Mix GaAs with AlAs and the lowest conduction level changes its place in momentum space. Three levels compete: Γ at zero momentum, $L$ at the zone edge along a cube diagonal, and Δ near the zone edge along a cube axis. While Γ is lowest, the gap is direct. The figure compares Γ with one rival at a time, but you can also use it to find where $L$ hands over to Δ, a crossing that neither panel draws.

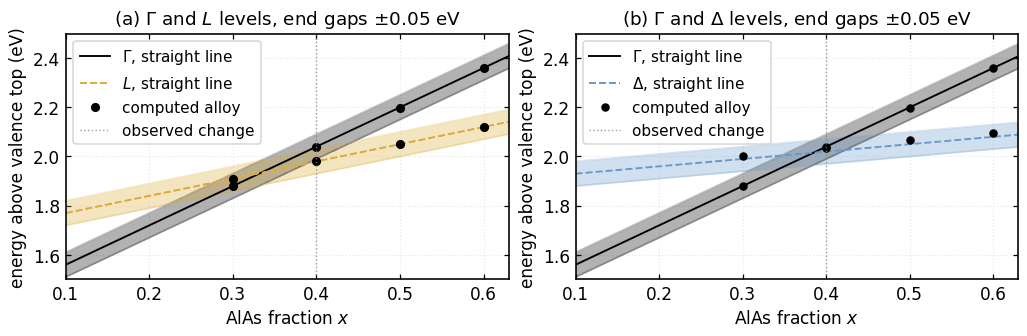

**1. Find a crossing and its range.** In panel (a), follow the solid and dashed lines to where they meet, and read the composition $x$ below. The shading shows what an error of 0.05 eV in the end gaps does to each line. Where the grey and yellow bands overlap, they form a slanted diamond. Its left and right corners mark how far the crossing can move.

**2. Turn the diamond into a rule.** Between $x=0.3$ and $0.6$, Γ climbs from 1.88 to 2.36 eV, a slope of 1.6 eV per unit of $x$. The slope of $L$ is 0.7 eV. If the two levels err in opposite directions, their separation changes by 0.10 eV, so the crossing moves by

$$\delta x=\frac{0.10}{1.6-0.7}\approx0.11.$$

Check this against half the distance between the diamond's corners. The smaller the difference in slope, the longer the diamond.

**3. Build the missing crossing.** The dots come from a band calculation with an averaged crystal potential, fitted to the gaps of the pure compounds. Compare the $L$ dots in (a) with the Δ dots in (b); the energy scales are identical. At $x=0.5$, $L$ is about 0.02 eV lower. At $x=0.6$, it is about 0.02 eV higher. The handover therefore lies about halfway between, near $x=0.55$.

**4. Give it an uncertainty.** The blue dashed line rises by only about 0.15 eV from $x=0.1$ to $0.6$, a slope of 0.3 eV. The rule now gives

$$\delta x=\frac{0.10}{0.7-0.3}=0.25.$$

The same energy error moves this crossing more than twice as far as the one in panel (a), because $L$ and Δ run more nearly parallel.

**5. Use the result.** Subtract your crossing from step 1 from 0.55. You get the width of the composition window in which $L$ is lowest: about 0.2. That is less than the possible shift of its upper edge alone, so the window could close completely, with Γ handing over directly to Δ. Measurements generally favour that direct handover. The dotted line can't settle the matter by itself: check that it passes through the overlap diamond in both panels.